Dear colleague,

Repeating a measurement raises $R_{\rm merge}$ even as it improves the merged intensity, and the correlation between two halves of your data fixes the correlation of the merged data with the true intensities. I derive both statements twice, by geometry and by Fourier transformation, then set out what each route assumes and give numbers for redundancy 2.

## Model and claim

Take a resolution shell of $M$ unique reflections $h$, each measured $n\ge2$ times. After scaling, the integrated intensities are

$$I_{hj}=J_h+\varepsilon_{hj},\qquad j=1,\dots,n .$$

The true intensities $J_h$ are independent draws from a distribution with mean $\mu>0$ and finite variance $s^2>0$. The errors are Gaussian with zero mean and variance $\sigma^2$, independent of each other and of the $J_h$. Negative measurements are kept. I take $M\to\infty$, so that the law of large numbers turns shell averages into expectations $\langle\cdots\rangle$.

With the merged mean $\bar I_h=\frac1n\sum_j I_{hj}$ and the residuals $d_{hj}=I_{hj}-\bar I_h$, define

$$R_{\rm merge}=\frac{\sum_{h,j}|d_{hj}|}{\sum_{h,j}I_{hj}}\to\frac{\langle|d|\rangle}{\mu},\qquad R_{\rm meas}=\sqrt{\frac{n}{n-1}}\,R_{\rm merge},\qquad R_{\rm pim}=\frac{R_{\rm merge}}{\sqrt{n-1}}. \tag{1}$$

For the correlations let $n$ be even, and split the repeats of each reflection at random into equal halves with means $A_h$ and $B_h$, so that $\bar I=(A+B)/2$. Let $CC_{1/2}$ be the Pearson correlation of $A$ with $B$ across the shell, and $CC^*$ that of $\bar I$ with $J$. The claims are

$$R_{\rm merge}=\sqrt{\frac2\pi}\sqrt{\frac{n-1}{n}}\,\frac{\sigma}{\mu},\qquad R_{\rm meas}=\sqrt{\frac2\pi}\,\frac{\sigma}{\mu},\qquad R_{\rm pim}=\sqrt{\frac2\pi}\,\frac{\sigma}{\mu\sqrt n}=\frac{\langle|\bar I-J|\rangle}{\mu}, \tag{2}$$

$$CC_{1/2}=\frac{s^2}{s^2+e^2},\qquad CC^*=\sqrt{\frac{2\,CC_{1/2}}{1+CC_{1/2}}}, \tag{3}$$

where $e^2=2\sigma^2/n$ is the error variance of a half-set mean. Thus $R_{\rm meas}$ is free of the redundancy and measures the error of a single observation, while $R_{\rm pim}$ measures the error of the merged mean.

$R_{\rm merge}$ and $R_{\rm pim}$ start together at $n=2$ and then part: $R_{\rm merge}$ climbs towards the constant $R_{\rm meas}$, while $R_{\rm pim}$ falls as $1/\sqrt n$. The curves show (2) against the redundancy for a weak shell with an assumed ratio $\mu/\sigma$ of 0.5, for which $R_{\rm meas}$ is 1.596.

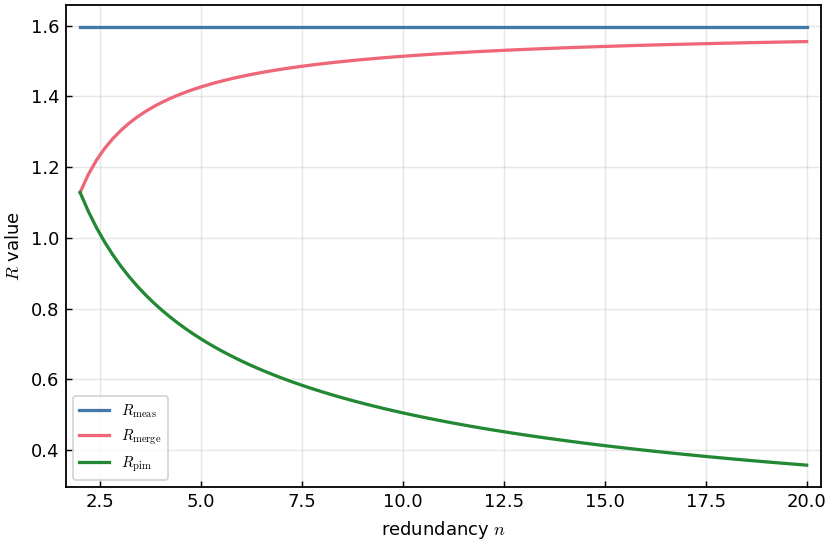

## First derivation: lengths and angles

**Residuals.** Collect the $n$ errors of one reflection into a vector $\boldsymbol\varepsilon$ of length $\rho$. Its probability density is proportional to $\exp(-\rho^2/2\sigma^2)$, so its direction is uniformly distributed and independent of its length. For a fixed vector $\mathbf a$ at an angle $\theta$ to it,

$$\langle|\mathbf a\cdot\boldsymbol\varepsilon|\rangle=|\mathbf a|\,\langle\rho\rangle\,\langle|\cos\theta|\rangle .$$

In $n$-dimensional polar coordinates the volume element carries the weights $\rho^{n-1}$ and $\sin^{n-2}\theta$. Hence

$$\langle\rho\rangle=\frac{\int_0^\infty\rho^{n}e^{-\rho^2/2\sigma^2}d\rho}{\int_0^\infty\rho^{n-1}e^{-\rho^2/2\sigma^2}d\rho}=\sqrt2\,\sigma\,\frac{\Gamma\!\left(\frac{n+1}2\right)}{\Gamma\!\left(\frac n2\right)},$$

$$\langle|\cos\theta|\rangle=\frac{\int_0^\pi|\cos\theta|\sin^{n-2}\theta\,d\theta}{\int_0^\pi\sin^{n-2}\theta\,d\theta}=\frac{\Gamma\!\left(\frac n2\right)}{\sqrt\pi\,\Gamma\!\left(\frac{n+1}2\right)} .$$

The gamma functions cancel in the product, leaving

$$\langle|\mathbf a\cdot\boldsymbol\varepsilon|\rangle=\sqrt{2/\pi}\;\sigma\,|\mathbf a| . \tag{4}$$

The true intensity drops out of each residual. The first residual is $\mathbf a\cdot\boldsymbol\varepsilon$ with $\mathbf a=(1-\frac1n,-\frac1n,\dots,-\frac1n)$, and the others follow by permutation. Since

$$|\mathbf a|^2=\left(1-\frac1n\right)^2+\frac{n-1}{n^2}=\frac{n-1}{n},$$

equations (1) and (4) give the three $R$ values in (2). The error of the merged mean corresponds to $\mathbf a=(\frac1n,\dots,\frac1n)$, of length $1/\sqrt n$, which proves the last equality in (2).

**Correlations.** The error of a half-set mean corresponds to a vector $\mathbf a$ with $n/2$ entries $2/n$ and the rest zero, so $|\mathbf a|^2=2/n$. With $\langle\rho^2\rangle=n\sigma^2$ and $\langle\cos^2\theta\rangle=1/n$, its mean square is $2\sigma^2/n=e^2$. The vectors of the two halves are perpendicular. A mirror operation therefore reverses one half-set error while preserving the other, the value of $J$ and the probability density. Each half-set error thus has zero mean product with the other and with $J$.

Now pass to the $M$-dimensional space whose axes are the reflections. Subtract its shell mean from each list of intensities, and use the scalar product $\frac1M\sum_h x_hy_h$. Lengths become standard deviations, and Pearson correlations become cosines. The signal and the two half-set errors are three mutually perpendicular vectors of lengths $s$, $e$ and $e$. Along these three directions,

$$\mathbf J=(s,0,0),\qquad \mathbf A=(s,e,0),\qquad \mathbf B=(s,0,e).$$

The angle $\gamma$ between $\mathbf A$ and $\mathbf B$ obeys

$$CC_{1/2}=\cos\gamma=\frac{s^2}{s^2+e^2}.$$

Because $\mathbf A$ and $\mathbf B$ have equal lengths, their mean $\bar{\mathbf I}$ bisects this angle and has length $|\mathbf A|\cos(\gamma/2)$. Its component along $\mathbf J$ is $s=|\mathbf A|\sqrt{\cos\gamma}$. The ratio of component to length is the cosine we want:

$$CC^*=\frac{\sqrt{\cos\gamma}}{\cos(\gamma/2)}=\sqrt{\frac{2\cos\gamma}{1+\cos\gamma}} .$$

This completes (3).

## Second derivation: characteristic functions

**Residuals.** Let $\varphi(k)=\langle\exp(ik\varepsilon)\rangle$, which for our errors is $\exp(-\sigma^2k^2/2)$. The characteristic function of a sum of independent terms is the product of theirs. A residual contains its own error with weight $(n-1)/n$ and each of the other $n-1$ errors with weight $-1/n$, so

$$\varphi_d(k)=\varphi\!\left(\frac{n-1}{n}k\right)\left[\varphi\!\left(-\frac kn\right)\right]^{n-1}. \tag{5}$$

The absolute value has the Fourier representation

$$|x|=\frac2\pi\int_0^\infty\frac{1-\cos kx}{k^2}\,dk,$$

which follows from Dirichlet's integral by one integration by parts. The integrand is non-negative, so Tonelli's theorem lets us average under the integral:

$$\langle|d|\rangle=\frac2\pi\int_0^\infty\frac{1-\operatorname{Re}\varphi_d(k)}{k^2}\,dk . \tag{6}$$

For Gaussian errors the exponents in (5) add to give $\varphi_d=\exp(-vk^2/2)$ with $v=(n-1)\sigma^2/n$. Integrating (6) by parts,

$$\langle|d|\rangle=\frac{2v}{\pi}\int_0^\infty \exp(-vk^2/2)\,dk=\sqrt{\frac{2v}{\pi}} .$$

Insertion in (1) gives the three $R$ values. The error of the merged mean has the characteristic function $[\varphi(k/n)]^n$, of the same form with $v=\sigma^2/n$. The same integral then gives $\langle|\bar I-J|\rangle=\mu R_{\rm pim}$, completing (2).

**Correlations.** Let $\psi$ be the characteristic function of $J$. Both half-set means contain the same $J$, and each contains its own $n/2$ errors with weight $2/n$. Near the origin their joint cumulant function with $J$ is therefore

$$K(p,q,r)=\ln\left\langle \exp[i(pA+qB+rJ)]\right\rangle=\ln\psi(p+q+r)+\frac n2\ln\varphi\!\left(\frac{2p}n\right)+\frac n2\ln\varphi\!\left(\frac{2q}n\right).$$

To second order $\ln\psi(u)=i\mu u-s^2u^2/2$ and $\ln\varphi(k)=-\sigma^2k^2/2$, so to that order

$$K=i\mu(p+q+r)-\frac{s^2}{2}(p+q+r)^2-\frac{e^2}{2}(p^2+q^2),\qquad e^2=\frac{2\sigma^2}{n}. \tag{7}$$

Variances and covariances are the second derivatives of $-K$ at the origin. They are $\operatorname{var}A=\operatorname{var}B=s^2+e^2$ and $\operatorname{cov}(A,B)=s^2$, whose ratio is the $CC_{1/2}$ of (3).

Setting $p=q=t/2$ makes $t$ the variable conjugate to $\bar I$. The quadratic part of (7) becomes $-s^2(t+r)^2/2-e^2t^2/4$. Hence $\operatorname{var}\bar I=s^2+e^2/2$, $\operatorname{var}J=s^2$ and $\operatorname{cov}(\bar I,J)=s^2$, so

$$CC^*=\frac{s}{\sqrt{s^2+e^2/2}} .$$

Substituting $e^2/s^2=1/CC_{1/2}-1$ yields the second formula of (3).

## What each route assumes

**The geometric route assumes isotropy** of the error vector at given $J$. The factor $\sqrt{(n-1)/n}$ is a length, and the Gaussian form enters (4) through $\langle\rho\rangle$. For any isotropic distribution with finite $\langle\rho\rangle$, comparison with a unit vector $\mathbf a$ gives $R_{\rm meas}=\langle|\varepsilon|\rangle/\mu$, whether or not the repeats are independent.

You may therefore give each reflection its own Gaussian width $\sigma_h$, even one that depends on $J_h$, provided $\langle\sigma_h^2\rangle$ is finite. Averaging first at fixed $h$ replaces $\sigma$ by $\langle\sigma_h\rangle$ in (2) and makes $e^2=2\langle\sigma_h^2\rangle/n$ in (3). The argument for (3) rests on three perpendicular vectors, of which the two error vectors have equal length.

**The Fourier route assumes independence**: the errors are identically distributed and independent of each other and of $J$. It does not use isotropy. Equation (7) needs zero-mean errors and finite variances, so (3) holds for non-Gaussian errors too.

Equation (6), however, samples the whole of $\varphi$. Take two-sided exponential errors of the same variance, with $\varphi=(1+\sigma^2k^2/2)^{-1}$. At $n=2$, equation (5) gives $\varphi_d=(1+b^2k^2)^{-2}$ with $b=\sigma/\sqrt8$. Then (6) gives $\langle|d|\rangle=3b/2$, and $R_{\rm meas}=3\sigma/4\mu$. As $n\to\infty$ the residual tends in mean square to the error itself, and $R_{\rm meas}\to\sigma/(\sqrt2\,\mu)$. The coefficient of $\sigma/\mu$ goes from 0.750 to 0.707, against the constant Gaussian value 0.798. Independence alone thus does not free $R_{\rm meas}$ from the redundancy.

**Both routes assume that the repeats share no error.** Add to all repeats of a reflection a common error of zero mean and variance $w^2$, independent of $J$ and $\varepsilon$ and drawn anew for each reflection. It cancels in the residuals and leaves the mean intensity unchanged, so the three $R$ values stay the same. In the correlations it acts as signal, replacing $s^2$ by $s^2+w^2$. The covariance of $\bar I$ with $J$ remains $s^2$, so

$$\operatorname{corr}(\bar I,J)=\frac{s}{\sqrt{s^2+w^2+e^2/2}}=\frac{s}{\sqrt{s^2+w^2}}\sqrt{\frac{2\,CC_{1/2}}{1+CC_{1/2}}} . \tag{8}$$

For $w>0$, formula (3) overestimates the correlation with the true intensities.

## Numbers at redundancy 2

Consider a model crystal of a memory oxide, assumed triclinic and centrosymmetric. Its equivalent reflections are the pairs $h$ and $-h$, so one pass over the full sphere gives $n=2$. Then $e=\sigma$, $R_{\rm pim}=R_{\rm merge}$ and $R_{\rm meas}=\sqrt2\,R_{\rm merge}$.

In kinematic theory $J\propto|F|^2$. Assume that the structure factors $F$ in a shell are real and Gaussian with zero mean. Their fourth moment gives $\langle J^2\rangle=3\mu^2$, so $s^2=2\mu^2$, and (3) becomes

$$CC_{1/2}=\frac{n(\mu/\sigma)^2}{1+n(\mu/\sigma)^2}.$$

The table gives the model's values for three assumed ratios $\mu/\sigma$. Its last row repeats the weakest shell with four passes.

| $\mu/\sigma$ | $n$ | $R_{\rm merge}$ | $R_{\rm meas}$ | $R_{\rm pim}$ | $CC_{1/2}$ | $CC^*$ |
|---|---|---|---|---|---|---|
| 10 | 2 | 0.056 | 0.080 | 0.056 | 0.995 | 0.999 |
| 2 | 2 | 0.282 | 0.399 | 0.282 | 0.889 | 0.970 |
| 0.5 | 2 | 1.128 | 1.596 | 1.128 | 0.333 | 0.707 |
| 0.5 | 8 | 1.493 | 1.596 | 0.564 | 0.667 | 0.894 |

In the weakest shell, four passes raise $R_{\rm merge}$ by a factor of 1.32, although they halve the error of the merged mean and lift $CC^*$ from 0.707 to 0.894.

Finally, give that shell at $n=2$ a shared error with an assumed ratio $w/s$ of 0.5. Formula (3) would then report a $CC^*$ of 0.745 instead of 0.707, while by (8) the correlation of your merged data with the true intensities would fall to 0.667.

Best regards